# Pyramid-to-dome transition and the jump in island chemical potential

## Model, conventions and claim

I consider one coherent island of a SiGe alloy with equal atomic fractions on a flat strained film of the same composition, grown on Si(001). The island has volume $V$ and one of two shapes, a shallow pyramid ($i=P$) or a steeper dome ($i=D$). Each shape keeps its proportions as $V$ changes.

My energy zero is the state in which the same volume $V$ lies spread out in the flat strained film. Relative to it the island energy is

$$E_i(V)=a_iV^{2/3}-b_iV ,$$

with $a_i$ in energy per area and $b_i$ in energy per volume. The first term is the surface cost, the second the elastic relief. I write $\Delta a=a_D-a_P$ and $\Delta b=b_D-b_P$ and take both as positive: the dome costs more surface energy and relieves more strain.

The island chemical potential per volume, $\mu_i$, is the energy change per volume when material moves from the flat film to the island at fixed shape. Multiplication by the mean atomic volume $\Omega$ turns it into a chemical potential per atom.

I want to show two things. The shapes have equal energy at

$$V_t=\left(\frac{\Delta a}{\Delta b}\right)^3 ,$$

and there the change from pyramid to dome lowers the chemical potential:

$$\mu_D(V_t)-\mu_P(V_t)=-\frac{\Delta b}{3}.$$

## Route 1: total energies, then a derivative

### Surface term

I call the surface energy of the flat film $\gamma_s$ and let it be independent of film thickness. A facet of shape $i$ has surface energy $\gamma_i$. Both are constants, and edges carry no energy of their own.

Under a uniform magnification by $\lambda$, all areas grow as $\lambda^2$ and the volume as $\lambda^3$. The facet energy minus the energy of the film surface that the island covers therefore scales as $V^{2/3}$. This defines $a_i$.

For a square pyramid with base edge $L$ and facet slope $t_i=\tan\theta_i$, the height is $Lt_i/2$ and the volume is

$$V=\frac{L^3t_i}{6}.$$

The facets have total area $L^2\sec\theta_i$ and cover the area $L^2$. With

$$\Gamma_i=\gamma_i\sec\theta_i-\gamma_s$$

the surface cost is $\Gamma_iL^2$. I insert $L=(6/t_i)^{1/3}\,V^{1/3}$ and get

$$a_i=\Gamma_i\left(\frac{6}{t_i}\right)^{2/3}.$$

### Elastic term

I use linear elasticity with the same elastic constants in substrate, film and island. As a starting state I hold film and island at the full biaxial misfit strain, with uniform stress $\sigma^0$, while the substrate is unstressed. The normal stress along $[001]$ is zero, so neither the flat film surface nor the film–substrate plane carries a traction. The facets, with outward normal $\mathbf n$, do carry the traction $\sigma^0\mathbf n$.

Now I let the body relax by a displacement $\mathbf u$ that decays far from the island. The added stress $\sigma^1$ must cancel the facet traction, so $\sigma^1\mathbf n=-\sigma^0\mathbf n$ there. The energy change has a part linear in $\mathbf u$ and a quadratic part:

$$\Delta U=\int_{\rm facets}(\sigma^0\mathbf n)\cdot\mathbf u\,dA+\frac12\int_{\rm facets}(\sigma^1\mathbf n)\cdot\mathbf u\,dA
=\frac12\int_{\rm facets}(\sigma^0\mathbf n)\cdot\mathbf u\,dA .$$

The quadratic part is the positive strain energy of the field $\mathbf u$. The sum is its negative, hence $\Delta U<0$.

The film thickness has dropped out, since the tractions sit on the facets and the elastic constants are the same throughout. The remaining length is the island size. Magnification by $\lambda$ leaves the strains unchanged and multiplies $\mathbf u$ by $\lambda$ and areas by $\lambda^2$. Therefore $\Delta U\propto\lambda^3\propto V$, and I may write $\Delta U=-b_iV$ with $b_i>0$.

### Equal energies

The energy difference factorises:

$$E_D-E_P=V^{2/3}\left(\Delta a-\Delta b\,V^{1/3}\right).$$

For $V>0$ it vanishes at $V^{1/3}=\Delta a/\Delta b$, which is the stated $V_t$. The bracket is positive below $V_t$ and negative above it. The pyramid has the lower energy for $V<V_t$, the dome for $V>V_t$.

### Slopes at the crossing

At fixed shape the chemical potential is the derivative

$$\mu_i=\frac{dE_i}{dV}=\frac{2a_i}{3V^{1/3}}-b_i .$$

I subtract the two branches and insert $V_t^{-1/3}=\Delta b/\Delta a$:

$$\mu_D(V_t)-\mu_P(V_t)=\frac23\,\Delta a\,\frac{\Delta b}{\Delta a}-\Delta b=-\frac{\Delta b}{3}.$$

The energy of the lower branch is continuous at $V_t$ and its slope jumps down. Two thirds of the elastic gain $\Delta b$ are offset by the larger capillary term of the dome, and one third remains.

## Route 2: work on the facets, then a closed cycle

Here I do not start from a total energy. I find the work of adding a thin layer to the facets, which gives $\mu_i$ directly, and then fix the transition by a cycle.

### Capillary work

I take the square pyramid and move each base edge outward by a small $dx$. To first order the island covers an extra film area $4L\,dx$. The projected facet area grows by the same amount and the true facet area by $4L\,dx\sec\theta_i$. The surface work is

$$dW_{\rm cap}=4L\,\Gamma_i\,dx .$$

Each facet has moved along its normal by $dx\sin\theta_i$. With the total facet area $L^2\sec\theta_i$, the added volume is $dV=L^2t_i\,dx$. The capillary part of the chemical potential is the ratio

$$\mu_i^{\rm cap}=\frac{4\Gamma_i}{Lt_i}=g_iV^{-1/3},\qquad g_i=\frac{4\Gamma_i}{6^{1/3}t_i^{2/3}} .$$

### Elastic work

Let $\omega$ be the strain energy density just below a traction-free facet. I add a coherent layer of thickness $dn$ in the same state of strain as the material beneath it. This brings in the energy $\omega\,dn$ per area. The layer leaves unbalanced forces proportional to $dn$. The body answers with displacements proportional to $dn$, and the energy released is of order $dn^2$. To first order the elastic work is therefore the integral of $\omega\,dn$ over the facets.

All facets advance by the same $dn$, so the elastic energy per added volume is the facet average $\bar\omega_i$. The same volume in the flat film would carry the misfit energy density $w$. The elastic part of the chemical potential is

$$\mu_i^{\rm el}=\bar\omega_i-w\equiv-\beta_i .$$

Islands of one shape and different size have the same strain at corresponding points, so $\beta_i$ does not depend on $V$. Together,

$$\mu_i(V)=g_iV^{-1/3}-\beta_i .$$

### The cycle

I build a pyramid reversibly from the flat film up to volume $V_t$, reshape it into a dome at fixed volume, and return the dome to the film along the dome branch. The final state equals the initial one, so the total work is zero. At the transition the two shapes have equal energy, so the reshaping step contributes nothing to the balance. What remains is an equal-area condition:

$$\int_0^{V_t}\left[\mu_D(V)-\mu_P(V)\right]dV=0 .$$

With $\Delta g=g_D-g_P$ and $\Delta\beta=\beta_D-\beta_P$, I need the mean of $V^{-1/3}$ over the interval:

$$\frac1{V_t}\int_0^{V_t}V^{-1/3}\,dV=\frac32\,V_t^{-1/3}.$$

The condition becomes $\tfrac32\Delta g\,V_t^{-1/3}=\Delta\beta$. The capillary difference at the end of the interval is thus two thirds of its mean:

$$\Delta g\,V_t^{-1/3}=\frac23\,\Delta\beta .$$

The jump follows at once:

$$\mu_D(V_t)-\mu_P(V_t)=\frac23\Delta\beta-\Delta\beta=-\frac{\Delta\beta}{3},\qquad V_t=\left(\frac{3\Delta g}{2\Delta\beta}\right)^3 .$$

### Same coefficients

The elastic work of building an island from zero volume is $-\beta_iV$. Route 1 gives $-b_iV$ for the same change, hence $\beta_i=b_i$. The capillary work is $\tfrac32g_iV^{2/3}$, hence $a_i=\tfrac32g_i$. The geometric formulas for $a_i$ and $g_i$ obey this relation. With it, both results of Route 2 turn into those of Route 1.

## Consequences for exchange between islands

**Equal volumes.** Let a pyramid and a dome both have volume $V_t$. Moving a small volume $dV$ from the pyramid to the dome changes the total energy by $-\tfrac13\Delta b\,dV$. The two islands have equal energy, yet they are not in equilibrium with each other.

**Where the chemical potentials cross.** The condition $\mu_D=\mu_P$ at equal volume reads $\tfrac23\Delta a\,V^{-1/3}=\Delta b$. It gives

$$V_\mu=\frac{8}{27}V_t .$$

Between $V_\mu$ and $V_t$ the dome has the higher energy but the lower chemical potential.

**A dome against a pyramid of any size.** For $a_P>0$, $\mu_P$ falls with volume towards $-b_P$ and stays above it. The dome at $V_t$ lies below this limit if

$$\frac23a_D\frac{\Delta b}{\Delta a}-b_D<-b_P ,$$

that is, if $2a_D<3\Delta a$, or $a_D>3a_P$. Under this condition a dome at $V_t$ has a lower chemical potential than a pyramid of any volume.

## A model island with numbers

I give the whole body the elastic constants of Si, with the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018). Their use for film and island is an assumption of the model. For biaxial strain $\varepsilon$ in the (001) plane, zero normal stress requires $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The strain energy density is then

$$w=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

This gives $M=$ 180 GPa. With an assumed misfit of 2 %, $w=$ 450 meV/nm³.

I set $b_i=f_iw$ with assumed relief fractions $f_i$. The pyramid has {105} facets with slope $1/5$. I replace the dome by a square pyramid with four {113} facets, whose slope is $\sqrt2/3$. Both slopes are those of the undistorted cubic lattice. The flat film has the assumed surface energy $\gamma_s=$ 1 J/m², and the facet energies in the table are assumed too.

| Quantity | Pyramid | Dome |
|---|---|---|
| Assumed $\gamma_i$ (J/m²) | 1 | 1.02 |
| Assumed $f_i$ | 0.2 | 0.45 |
| $a_i$ (J/m²) | 0.191 | 0.696 |
| $b_i$ (meV/nm³) | 90.0 | 202 |
| Base edge at $V_t$ (nm) | 87.0 | 65.4 |
| $\mu_i(V_t)$ (meV/nm³) | −61.6 | −99.1 |

The transition lies at $V_t^{1/3}=$ 28.0 nm, or $V_t=$ 2.20 × 10⁴ nm³. Both shapes then have the energy −1040 eV relative to the flat film. The negative sign shows that the island is favoured over the film at this volume. The chemical potentials at equal volume cross earlier, at $V_\mu=$ 6510 nm³.

The base edge shrinks in the transition, since at fixed volume $L\propto t_i^{-1/3}$. The foot of the island retracts while its height increases.

The drop in chemical potential is $\Delta b/3=$ 37.5 meV/nm³. With an assumed mean atomic volume $\Omega=$ 0.021 nm³ this is 0.787 meV per atom. The ratio $a_D/a_P=$ 3.64 exceeds 3, so in this model the dome at $V_t$ lies below pyramids of every size.

The dome's chemical potential falls more steeply with volume than the pyramid's, crosses it at $V_\mu$ and at $V_t$ already lies below the pyramid's large-volume limit $-b_P$. The curves are the two branches $\mu_i(V)$ at fixed shape, for a misfit of 2 %, $\gamma_s=$ 1 J/m² and the facet energies and relief fractions of the table. The vertical distance between them at $V_t$ is the drop $\Delta b/3$.

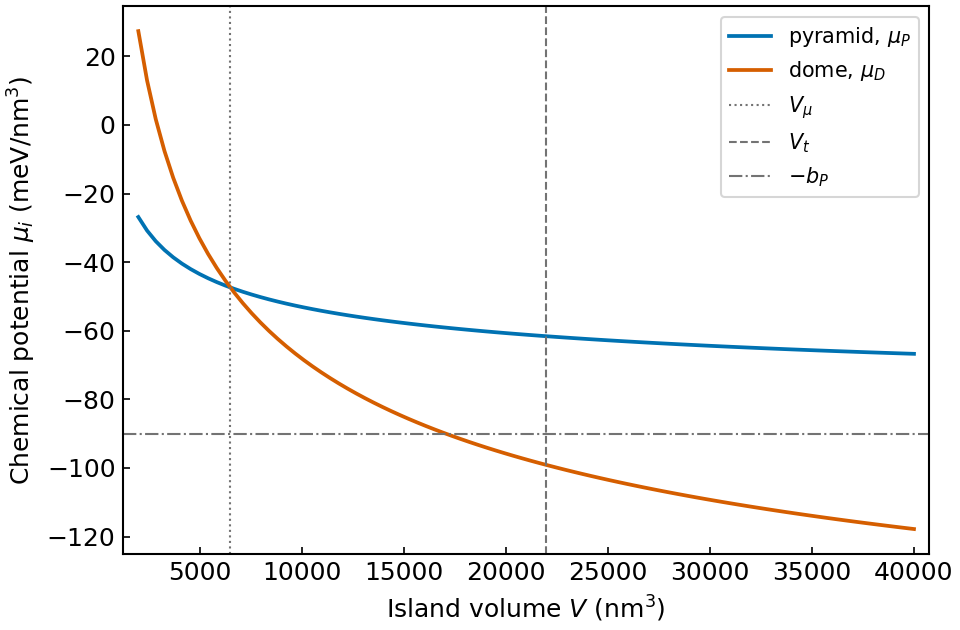

To turn the drop into an adatom density, I treat the adatoms as an ideal dilute gas of one mean species with a fixed adsorption energy. Its density in equilibrium with an island is proportional to $\exp(\mu_i\Omega/k_BT)$. The transition changes it by the factor

$$\frac{n_D}{n_P}=\exp\left(-\frac{\Delta b\,\Omega}{3k_BT}\right).$$

At 873 K the density falls by 1.04 %. This difference sets the direction of diffusion on the film: adatoms move from the surroundings of the pyramid to those of the dome.

## What each route assumes

**Both routes.** I assume fixed composition, coherent islands without dislocations, linear elasticity with common elastic constants, constant surface energies and no elastic interaction between islands. Each shape grows self-similarly, and $\Delta a$ and $\Delta b$ are positive. The equal-energy criterion compares the two shapes at fixed volume. It says nothing about the barrier between them or the time the reshaping takes.

**Route 1.** I need the total energies near $V_t$ and their derivatives at fixed shape. The scaling argument does not require a square pyramid: a dome with several kinds of facets also has one coefficient $a_D$ and one coefficient $b_D$. The pyramid formula for $a_i$ enters the numbers, not the proof. I do not need the distribution of strain over the facets.

**Route 2.** I need the local energy density $\omega$ to be integrable over the facets, including their edges, and all facets to advance equally. The explicit $g_i$ is for a square pyramid. The cycle also needs both branches down to $V=0$, where they must meet at the same energy. This continuum path is a device for counting energy and need not be the path of nucleation.

**How the factor one third depends on the premises.** I add a further shape-dependent energy with difference $\Delta k\,V^p$ between dome and pyramid. The value $p=1/3$ describes edge energies and $p=0$ a constant offset. Equal energy now requires

$$\Delta a=\Delta b\,V_t^{1/3}-\Delta k\,V_t^{\,p-2/3} .$$

I insert this in the difference of the derivatives and obtain

$$\mu_D(V_t)-\mu_P(V_t)=-\frac{\Delta b}{3}+\left(p-\frac23\right)\Delta k\,V_t^{\,p-1}.$$

For $p=1/3$ and $\Delta k>0$ the drop is larger than $\Delta b/3$. For $p=2/3$ the extra term merely changes $\Delta a$, and the jump keeps its value $-\Delta b/3$. The factor one third thus belongs to an energy difference made of one term in $V^{2/3}$ and one in $V$. In Route 2 the case $p=0$ appears as a mismatch of the two branches at zero volume, which must then be added to the equal-area condition.